Dopant sum rule for an oxidised wafer

Statement and conventions

A silicon wafer with uniform dopant concentration C_b and a bare surface is oxidised until the oxide thickness is x_ox. All quantities depend on depth alone, and doses are counted per unit wafer area. The coordinate x is fixed in the silicon lattice, points into the wafer and has its origin at the original surface. Growth of an oxide thickness x_ox consumes a silicon thickness a x_ox, with a constant. The remaining silicon therefore starts at

s = a x_ox.

C denotes the total dopant concentration in silicon, whatever the state of the atoms. Q_ox is the dose held in the oxide, and Q_evap is the net dose lost from the oxide to the gas. Dopant at the interface itself is counted in Q_ox if there is any. The dose missing from the remaining silicon is

Δ = ∫ₛ^∞ (C_b − C) dx.

The sum rule states that

Δ = Q_ox + Q_evap − a x_ox C_b.   (1)

A positive Δ means net depletion of the remaining silicon, and a negative Δ means net accumulation.

First derivation: an inventory of atoms

Choose a lattice plane at depth L, deeper than s. Before oxidation, the silicon between the original surface and this plane holds the dose C_b L.

After oxidation, each of these atoms is in the remaining silicon above the plane, in the oxide, in the gas, or below the plane. Let N_L be the net dose that has crossed the plane downwards. Conservation of dopant atoms gives

C_b L = ∫ₛᴸ C dx + Q_ox + Q_evap + N_L.   (2)

The remaining silicon above the plane has thickness L − a x_ox. At its original concentration it would hold C_b (L − a x_ox). Its missing dose is therefore

∫ₛᴸ (C_b − C) dx = C_b L − a x_ox C_b − ∫ₛᴸ C dx.

Replacing C_b L by the right side of (2) cancels the integral of C:

∫ₛᴸ (C_b − C) dx = Q_ox + Q_evap + N_L − a x_ox C_b.

Now let L → ∞. The bulk is undisturbed at great depth, so N_L → 0, and (1) follows.

The negative term has a direct meaning. The dose a x_ox C_b came from silicon that no longer exists, so its transfer to oxide or gas leaves no deficit in the silicon that remains.

Second derivation: fluxes at a moving interface

This route follows the concentrations in time. A dot denotes d/dt. In silicon, let J be the dopant flux towards positive x, so that

∂C/∂t = −∂J/∂x for x > s(t).   (3)

In the oxide, let y be the distance from the outer surface inwards. The oxide moves as a rigid layer and new oxide forms at its inner face, so y labels fixed oxide material and the interface lies at y = x_ox(t). With oxide concentration u and flux K towards positive y,

∂u/∂t = −∂K/∂y for 0 < y < x_ox(t).   (4)

Let Cᵢ and uᵢ be the concentrations on the silicon and oxide sides of the interface. The interface advances through silicon at a ẋ_ox and through oxide material at ẋ_ox. The dose leaving silicon per unit time equals the dose entering the oxide:

a ẋ_ox Cᵢ − J(s,t) = ẋ_ox uᵢ − K(x_ox,t).   (5)

For the missing dose above a fixed plane L, called Δ_L, the Leibniz rule and (3) give

dΔ_L/dt = −(C_b − Cᵢ) a ẋ_ox − ∫ₛᴸ (∂C/∂t) dx
= −a ẋ_ox C_b + [a ẋ_ox Cᵢ − J(s,t)] + J(L,t).   (6)

The bracket is the rate at which dopant leaves the silicon. To identify it with the other two doses, apply the Leibniz rule to Q_ox = ∫₀^{x_ox} u dy and use (4):

dQ_ox/dt = ẋ_ox uᵢ + K(0,t) − K(x_ox,t).

Loss to the gas is a flux towards negative y, hence dQ_evap/dt = −K(0,t). Adding the two rates removes K(0,t), and (5) then gives

d(Q_ox + Q_evap)/dt = ẋ_ox uᵢ − K(x_ox,t) = a ẋ_ox Cᵢ − J(s,t).

Insertion into (6) yields

dΔ_L/dt = d(Q_ox + Q_evap)/dt − a C_b ẋ_ox + J(L,t).   (7)

At the start x_ox, Δ_L, Q_ox and Q_evap are zero. Integrate (7) over time and let L → ∞, where the time integral of J(L,t) vanishes. The result is (1). No particular function x_ox(t) was used. Neither a diffusivity nor a segregation coefficient was needed, because these quantities act through the doses already present in (1).

An explicit profile for a gate oxide

Consider a model wafer doped with boron at 10¹⁷ cm⁻³ under 20 nm of dry gate oxide. The model assumes parabolic growth, x_ox ∝ √t, for 1800 s and a consumption ratio a = 0.45. It further assumes constant diffusivities D = 10⁻¹⁴ cm²/s in silicon and D_ox = 10⁻¹⁶ cm²/s in oxide, a segregation coefficient m = Cᵢ/uᵢ = 0.3, and u = 0 at the outer surface. The fluxes are J = −D ∂C/∂x and K = −D_ox ∂u/∂y.

Define the constants

κ = a x_ox/(2√(Dt)), λ = x_ox/(2√(D_ox t)).

The diffusion equations, the uniform initial doping and the boundary values are satisfied by

C = C_b − (C_b − Cᵢ) erfc[x/(2√(Dt))]/erfc κ,
u = (Cᵢ/m) erf[y/(2√(D_ox t))]/erf λ.

With the abbreviations

g = √π κ exp(κ²) erfc κ, q = 1/(√π λ erf λ), h = q exp(−λ²),

and ẋ_ox = x_ox/(2t), the slopes at the interface obey

D ∂C/∂x = a ẋ_ox (C_b − Cᵢ)/g, D_ox ∂u/∂y = ẋ_ox h Cᵢ/m.

Equation (5) then fixes the silicon-side concentration:

Cᵢ = C_b / {1 + g[(1 + h)/(m a) − 1]}.

Integration of u over the oxide, and of the outward surface flux over time, gives

Q_ox = (x_ox Cᵢ/m)(1 + h − q), Q_evap = (x_ox Cᵢ/m) q.

Integration of C_b − C over the remaining silicon gives

Δ = a x_ox (C_b − Cᵢ)(1/g − 1).

The interface condition in the form (C_b − Cᵢ)/g = Cᵢ[(1 + h)/(m a) − 1] turns this into

Δ = x_ox Cᵢ(1 + h)/m − a x_ox C_b,

which is Q_ox + Q_evap − a x_ox C_b, as (1) requires.

For the stated model, Cᵢ = 4.82 × 10¹⁶ cm⁻³. The doses are:

Held in the oxide, Q_ox: 2.447 × 10¹¹ cm⁻²
Lost to the gas, Q_evap: 7.700 × 10¹⁰ cm⁻²
Originally in the consumed silicon, a x_ox C_b: 9.000 × 10¹⁰ cm⁻²
Missing from the remaining silicon, by (1): 2.317 × 10¹¹ cm⁻²
Missing from the remaining silicon, by integrating the profile: 2.317 × 10¹¹ cm⁻²

Oxide and gas together have received more dopant than the consumed silicon contained, so the remaining silicon is depleted. These doses belong to the model with its assumed parameters.

The plot below shows the boron concentration in the remaining silicon against the depth x − s below its surface, after growth of 20 nm of oxide in 1800 s with m = 0.3 and the other parameters as stated above. The concentration rises from Cᵢ at the interface towards C_b in the bulk. The area between the curve and the line at C_b, continued to great depth, is the missing dose Δ.

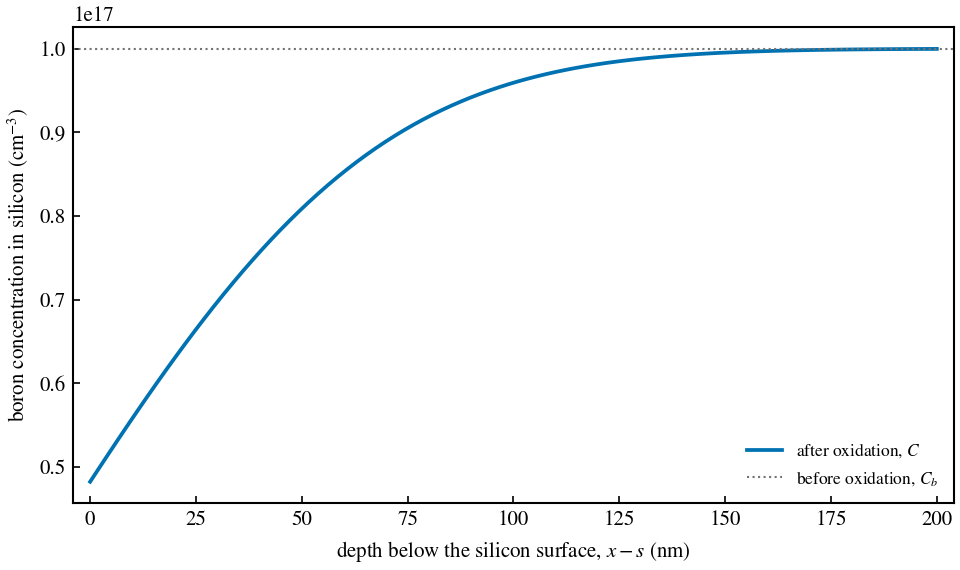

What each route assumes

Both routes assume lateral uniformity, uniform initial doping, an initially bare surface, a constant ratio a, and conservation of dopant atoms. Both also require that the net dose crossing a plane at depth L vanishes as L → ∞. Any dopant supplied by the gas enters Q_evap with a negative sign.

The inventory compares an initial state with a final state. It needs no transport equation, no condition at the interface and no differentiable growth law. It does require that every place where dopant can reside is included in the count.

The flux derivation assumes in addition that the concentrations obey the continuity equations (3) and (4), that the oxide moves rigidly, and that the interface passes on all dopant it receives at each instant, as (5) states. It thus takes the dose stored at the interface itself to be zero. The thickness x_ox(t) must be continuous from zero and differentiable for t > 0, with rates that can be integrated from the start, and the doses must tend to zero as t → 0. In return, this route gives the balance (7) at every instant.

Fick's law, constant diffusivities, a constant segregation coefficient, parabolic growth and the zero surface concentration are premises of the explicit profile. Neither derivation of (1) uses them.